Steady thickness of an involatile halide layer

Statement

A semiconductor is etched by halogen atoms, and the product is a halide that stays on the surface until it is removed, for instance by ion sputtering. Fresh halogen has to cross this product film to reach the semiconductor. All fluxes are numbers per unit area and time. The premises are the following.

(a) Attenuation. Under a film of thickness d the halogen flux reaching the semiconductor is J₀ exp(−d/λ), where J₀ is the flux on the bare surface and λ is the attenuation length. The halogen that fails to arrive returns to the gas without forming product.

(b) Stoichiometry. Every halogen atom that arrives reacts, and m atoms are consumed for each formula unit of product formed.

(c) Removal. Wherever the surface is covered, product leaves at a flux G > 0 that does not depend on the thickness. Removed product does not return, and the semiconductor is consumed by no other process.

(d) Constancy. J₀, G, λ and m do not change with time or with position on the surface.

Define the supply ratio

r = J₀/(mG). (1)

For r > 1 the film settles, from any initial thickness, at

dₛ = λ ln r = λ ln[J₀/(mG)]. (2)

At r = 1 the steady thickness is zero, and for r < 1, that is J₀ < mG, no continuous film persists. The steady flux Γ at which product is formed, which measures the etch rate, is

Γ = G for r ≥ 1, Γ = J₀/m for r < 1. (3)

Above the threshold, more halogen therefore thickens the film and leaves the etch rate unchanged. Each doubling of J₀ adds λ ln 2 to the thickness, and each doubling of G takes the same amount away as long as r stays above 1.

Equations (2) and (3) hold for a film whose thickness is a continuous variable. For a film built of discrete units of height a they hold in the limit a/λ → 0. The first derivation treats the continuous film by a rate equation. The second treats the discrete film by the statistics of single events and uses no result of the first.

First derivation: rate equation for a uniform film

Let the film be flat and uniform, with n formula units per unit volume, so that it holds nd units per unit area. By (a) and (b), units are added at the buried interface at the flux (J₀/m) exp(−d/λ). By (c), they are taken from the outer surface at the flux G. With a prime for the time derivative, conservation of product gives, for d > 0,

n d′ = (J₀/m) exp(−d/λ) − G. (4)

Introduce the time

τ = nλ/G, (5)

which the removal process needs to strip a thickness λ when nothing is added. Division of (4) by G gives

τ d′/λ = r exp(−d/λ) − 1. (6)

The substitution u = exp(d/λ) makes this equation linear. Since u′ = u d′/λ, multiplication of (6) by u yields

τ u′ = r − u. (7)

With initial thickness d₀ and u₀ = exp(d₀/λ), the solution is u = r + (u₀ − r) exp(−t/τ). Hence

d(t) = λ ln[r + (u₀ − r) exp(−t/τ)], (8)

valid as long as the bracket is at least 1. The bracket moves monotonically from u₀ ≥ 1 toward r, which leaves three cases.

For r > 1 the bracket stays at or above 1, and d(t) tends to λ ln r whatever the value of d₀. This proves (2) and shows that the steady state is unique and stable. A film thinner than dₛ passes more halogen than removal can balance and grows, while a thicker one passes less and shrinks. At d = dₛ the formation flux is (J₀/m)/r = G, as stated in (3). Starting from a bare surface, u₀ = 1, the film reaches half its steady thickness when u = √r. This happens at

t₁ = τ ln[(r − 1)/(r − √r)] = τ ln(1 + 1/√r). (9)

For r = 1 the bracket tends to 1, so the thickness tends to zero and the formation flux to J₀/m = G.

For r < 1 the bracket falls to 1 in a finite time. Setting it equal to 1 gives the clearing time

t₂ = τ ln[(u₀ − r)/(1 − r)]. (10)

A thickness cannot be negative, so a boundary rule is needed at d = 0: product that forms more slowly than it could be removed is removed as it forms. For r < 1 the formation flux on the bare surface, J₀/m, is below G. The film then cannot regrow, and Γ = J₀/m. This completes the proof of (2) and (3).

Removal is necessary for a steady state. As G → 0 the ratio r/τ = J₀/(mnλ) stays fixed, and (8) becomes d(t) = λ ln[u₀ + J₀t/(mnλ)], which grows without bound.

Second derivation: statistics of single events

Divide the surface into independent columns of cross-section s. A column holds a whole number k = 0, 1, 2, … of product units, each of height a, and has the thickness d = ka. Put

ε = a/λ, q = exp(−ε).

Units are formed and removed one at a time, at random, with probabilities per unit time that depend on the present value of k and not on earlier events. By (a) and (b), a column with k units gains one at the rate wₖ = (J₀s/m)qᵏ. By (c), it loses one at the rate v = Gs if k ≥ 1. A bare column has nothing to lose.

Let Pₖ be the probability that a column holds k units, so that P₀ is the bare fraction of the surface. Angle brackets denote averages over Pₖ. The net probability current from k to k + 1 is Iₖ = wₖPₖ − vPₖ₊₁, and the master equation is

Pₖ′ = Iₖ₋₁ − Iₖ, with I₋₁ = 0. (11)

In a stationary state the equation for k = 0 gives I₀ = 0, the next gives I₁ = 0, and by induction every current vanishes. Since wₖ/v = rqᵏ,

Pₖ₊₁ = r qᵏ Pₖ. (12)

Multiplying these ratios, with 0 + 1 + … + (k − 1) = k(k − 1)/2, gives

Pₖ = P₀ rᵏ exp[−εk(k − 1)/2]. (13)

The quadratic term in the exponent makes the sum over k converge for every r, and normalization fixes P₀. The rates are bounded and every k can be reached from every other. By the convergence theorem for irreducible Markov chains with a normalizable stationary distribution, any initial distribution tends to (13).

Two averages follow directly from (12). Summing it over k gives the first. Dividing it by qᵏ⁺¹ and then summing gives the second:

r⟨exp(−d/λ)⟩ = 1 − P₀, (14)

⟨exp(d/λ)⟩ = P₀ + r/q. (15)

The mean formation flux is (J₀/m)⟨exp(−d/λ)⟩, so by (14)

Γ = G(1 − P₀). (16)

The case r ≥ 1. Write dₛ as an abbreviation for λ ln r. Completing the square in (13) gives

Pₖ = P₀ exp(εκ²/2) exp[−ε(k − κ)²/2], with κ = dₛ/a + 1/2. (17)

This is a Gaussian sampled at the non-negative integers. Its largest term belongs to the integer nearest κ, so the most probable thickness lies between dₛ and dₛ + a.

To show that the whole distribution gathers at dₛ, put y = (d − dₛ)/λ. Equations (14) and (15) become ⟨exp(−y)⟩ = 1 − P₀ and ⟨exp(y)⟩ = P₀/r + exp(ε). For every real y the power series of the exponentials gives y² ≤ exp(y) + exp(−y) − 2. Averaging,

⟨y²⟩ ≤ exp(ε) − 1 − P₀(1 − 1/r).

The last term is not positive for r ≥ 1, and therefore

⟨(d − dₛ)²⟩ ≤ λ²[exp(a/λ) − 1]. (18)

As a/λ → 0, the ratio d/λ converges in mean square to ln r. This proves (2), together with the zero thickness at r = 1.

The film also closes in this limit. For r > 1 the integer nearest κ differs from κ by at most 1/2, and its probability cannot exceed 1. Equation (17) then gives 1 ≥ P₀ exp[ε(κ² − 1/4)/2], or

P₀ ≤ exp[−dₛ(dₛ + a)/(2aλ)], (19)

which tends to zero with a/λ at fixed r. At r = 1 the sum 1/P₀ = Σ exp[−εk(k − 1)/2] grows without bound as ε → 0, so P₀ vanishes there too. Equation (16) gives Γ → G.

The case r < 1. Because exp(−d/λ) ≤ 1, equation (14) requires

P₀ ≥ 1 − r. (20)

At least the fraction 1 − r of the surface is bare, whatever the step height, so there is no continuous film. Further, (12) gives Pₖ₊₁ ≤ rPₖ. Multiplying by k + 1 and summing gives ⟨k⟩ ≤ r(⟨k⟩ + 1), so that

⟨d⟩ ≤ ar/(1 − r). (21)

Jensen's inequality for the convex exponential states that ⟨exp(−d/λ)⟩ ≥ exp(−⟨d⟩/λ). Combined with (14), (20) and (21), it brackets the covered fraction:

r exp[−εr/(1 − r)] ≤ 1 − P₀ ≤ r. (22)

As ε → 0 the ratio ⟨d⟩/λ vanishes, the covered fraction tends to r, and (16) gives Γ → Gr = J₀/m. This completes the second proof.

What each route assumes

Both routes rest on premises (a) to (d). The logarithm in (2) is the inverse of the attenuation law (a), which neither route derives.

The first route adds that one continuous thickness describes the whole surface, that the film has a constant density n, and that the boundary rule holds at d = 0. In return it gives the full time course. The density enters τ and drops out of dₛ. Roughness and partial coverage lie outside this description.

The second route adds that the film is made of equal units, that single events occur at random without memory, and that columns are independent. Independence means that no product moves sideways and that the halogen reaching a column is attenuated by that column's own thickness. The route assumes neither uniformity nor full coverage, and it yields the spread of thickness and the bare fraction. It needs the limit a/λ → 0 to reduce its distribution to the single value (2).

The two descriptions are linked through n = 1/(sa). Multiplying (11) by ka and summing over k gives

n⟨d⟩′ = (J₀/m)⟨exp(−d/λ)⟩ − G(1 − P₀). (23)

This takes the form (4) when the surface is fully covered and the thickness has no spread. With a spread, Jensen's inequality and (14) give exp(−⟨d⟩/λ) ≤ 1/r, so that ⟨d⟩ ≥ λ ln r. A rough film transmits more halogen than a uniform one of the same mean thickness and so settles at a larger mean.

Example: a model GaF₃ film on GaN in a fluorine plasma

Take the reaction to be GaN + 3F → GaF₃ + ½N₂, with the nitrogen escaping and the fluoride staying, so that m = 3. Let ions of flux Jᵢ remove the fluoride with a yield of Y formula units per ion, so that G = YJᵢ. The assumed parameters are Y = 0.2, λ = 2 nm, n = 2 × 10²² cm⁻³ and a = 0.4 nm. The results below belong to this model and are not measured properties of GaN or GaF₃.

For J₀ = 3 × 10¹⁶ cm⁻² s⁻¹ and Jᵢ = 10¹⁶ cm⁻² s⁻¹, the removal flux is G = 2.00 × 10¹⁵ cm⁻² s⁻¹. The threshold fluorine flux is mG = 6.00 × 10¹⁵ cm⁻² s⁻¹, and r = 5. Equation (2) gives dₛ = 3.22 nm. If the nitrogen left as NF₃ instead, each GaF₃ unit would cost m = 6 fluorine atoms, and the thickness would be 1.83 nm.

The time constant is τ = 2 s. A bare surface acquires half the steady thickness in t₁ = 0.739 s. If the fluorine flux over the steady film is lowered to 3 × 10¹⁵ cm⁻² s⁻¹, then r = 0.500 and the film clears in t₂ = 4.39 s.

The table compares the two routes at fixed G. Its last three columns come from the distribution (13) with ε = 0.200.

r | steady d, first route (nm) | ⟨d⟩, second route (nm) | bare fraction P₀ | Γ/G
0.500 | 0 | 0.271 | 0.556 | 0.4436
1 | 0 | 0.682 | 0.258 | 0.7418
2 | 1.39 | 1.63 | 0.0379 | 0.9621
5 | 3.22 | 3.42 | 1.20 × 10⁻⁴ | 0.9999
20 | 5.99 | 6.19 | 7.02 × 10⁻¹² | 1.0000

In the last two rows the mean exceeds dₛ by about a/2, which is the offset of the Gaussian centre in (17). At r = 5 the root-mean-square deviation from dₛ is 0.916 nm, within the bound of 0.941 nm from (18), and the bare fraction lies below the bound of 6.89 × 10⁻⁴ from (19). At r = 0.500 more than half of the surface is bare, in agreement with (20).

The steady thickness is plotted against r on a logarithmic axis for λ = 2 nm, with the mean ⟨d⟩ of the second route shown for the step height a = 0.4 nm and for a step a quarter as high. The first route gives zero up to the threshold r = 1 and the straight line λ ln r beyond it. Discrete units round off this corner and lift the mean by about half a step well above the threshold, and both differences shrink with the step height.

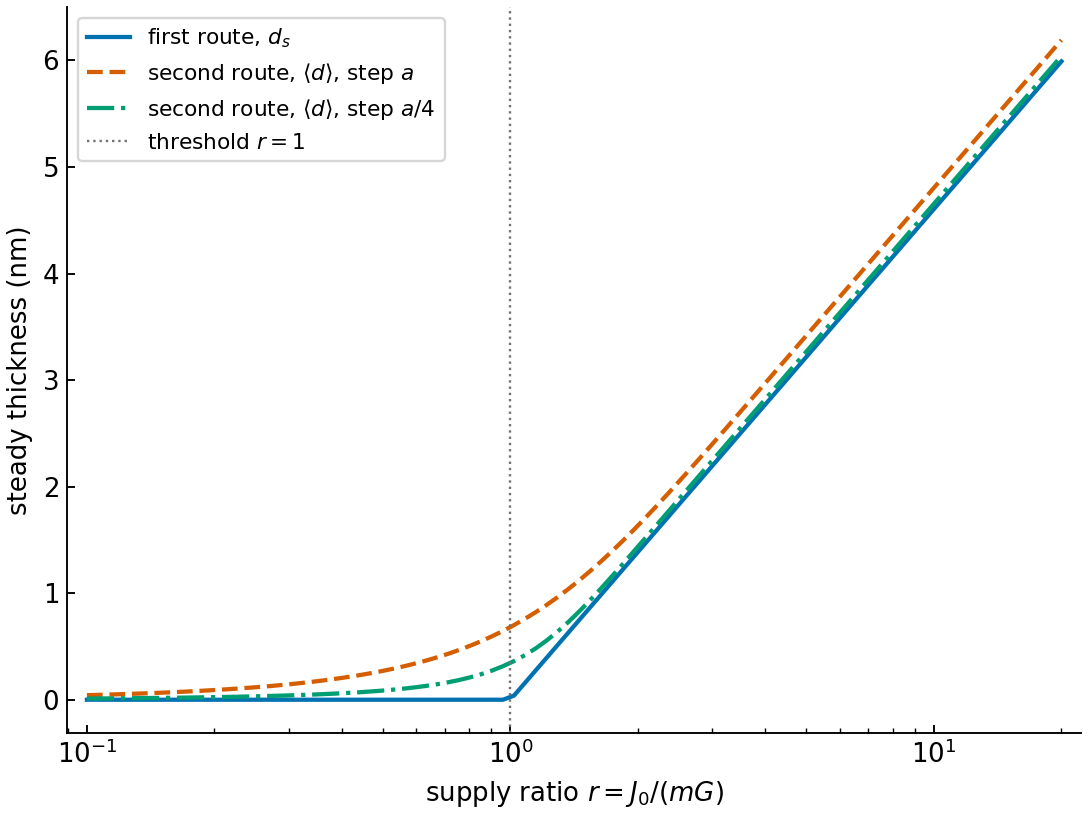

